# Why a probability vanishes when an exit rate is rounded

Two electron traps, A and B, together hold at most one electron. It enters A at rate $c$, hops between A and B at rate $K$ in either direction, and leaves from B at rate $g$. Let $\pi_0$, $\pi_A$ and $\pi_B$ be the stationary probabilities of "empty", "on A" and "on B". All rates are positive, so the pair must sometimes be empty. Yet a relative change of about $10^{-16}$ in one stored number can bring $\pi_0$ to zero.

**Derivation.** Let $d$ be the stored total exit rate of state B, ideally $K+g$. Gain equals loss for the states A and B:

$$c\,\pi_0+K\pi_B=K\pi_A,\qquad K\pi_A=d\,\pi_B .$$

Adding the two removes $\pi_A$:

$$c\,\pi_0=(d-K)\,\pi_B .$$

For $K\gg g$ the fast exchange makes $\pi_A$ and $\pi_B$ practically equal, so normalization reads $\pi_0=1-2\pi_B$. Hence

$$\pi_0=\frac{d-K}{2c+d-K}.$$

The empty state owes its probability entirely to the difference $d-K$. Now lower $d$ by the relative amount $u=2^{-53}$, the unit roundoff of double precision. The difference becomes

$$(K+g)(1-u)-K\approx g\,(1-q),\qquad q=\frac{uK}{g}.$$

With $c=g$ this gives

$$\pi_B=\frac1{3-q},\qquad \pi_0=\frac{1-q}{3-q}.$$

So $\pi_0$ vanishes at $q=1$, where the error in $d$ is as large as the escape rate itself.

**Test.** The figure solves the same balance graphically for $c=g=1\ \mathrm{s^{-1}}$. The black line is the gain $c\,\pi_0$, with normalization built in. The other lines are the loss $(d-K)\pi_B$, and each dot is a stationary solution.

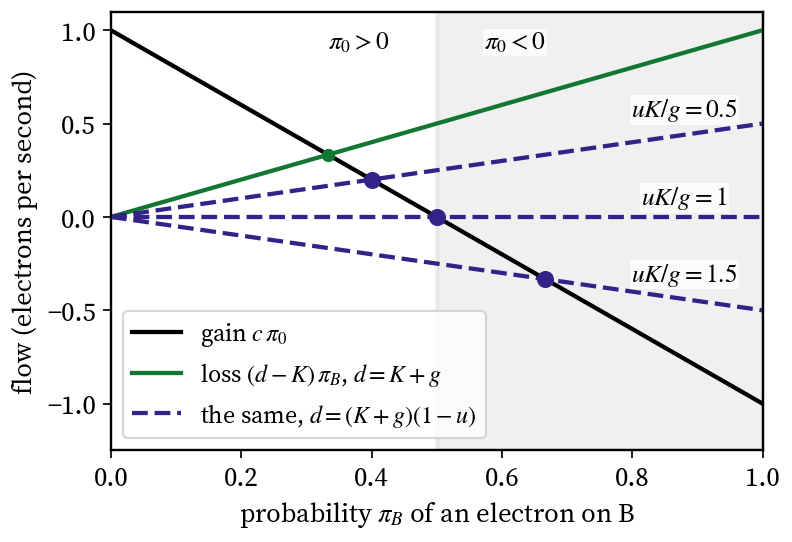

The formula demands that $1/\pi_B$ fall by equal steps when $q$ does the opposite and rises by equal steps. The green dot, with $q=0$, lies at $\pi_B\approx0.33$, which gives 3. The first blue dot lies at 0.40, which gives 2.5. Read the other two dots and take their reciprocals: the steps of one half continue, although the dots themselves move further apart.

Since $c=1\ \mathrm{s^{-1}}$, the height of a dot is also the numerical value of $\pi_0$. Compare the green dot with the lowest blue one. They lie equally far from zero, on opposite sides, so the relative error of $\pi_0$ there is 200%. The three probabilities still add up to one, as they do everywhere on the black line.

**What exposes the error.** The balance of the empty state, $c\,\pi_0=g\,\pi_B$, was not used above. With the exact $d$ it follows from the other two; with a changed $d$ it does not. Its right side is the green line. The vertical distance from a blue dot up to the green line is therefore the rate at which electrons leave minus the rate at which they enter. Above the dot on the horizontal line this distance is 0.5 electrons per second: electrons leave a pair that none enter.

**Why the true solution is stable.** Apply the same relative change $u$ to $g$ instead, and form the loss directly as $g\,\pi_B$. The slope of the green line then changes only by the fraction $u$. From $\pi_0=g/(2c+g)$,

$$\frac{\delta\pi_0}{\pi_0}=\frac{2c}{2c+g}\,\frac{\delta g}{g},$$

so at $c=g$ the relative change of $\pi_0$ is $\tfrac23u$, whatever the value of $K$. Put into $d$, the same $u$ lowers the slope by the fraction $q$, which is $K/g$ times larger. By the formula for $\pi_0$ above, the probability then falls by the fraction $2q/(3-q)$: 100% at $q=1$, and at $q=1.5$ the 200% read from the figure.

**How far rounding alone can go.** The blue lines impose a chosen error on $d$. A single correctly rounded addition of $g>0$ to a stored $K$ cannot return less than $K$. At worst it loses $g$ completely and produces the horizontal line, with $\pi_0=0$. To reach the shaded region, where $\pi_0$ is negative, the error must exceed what that one addition can cause.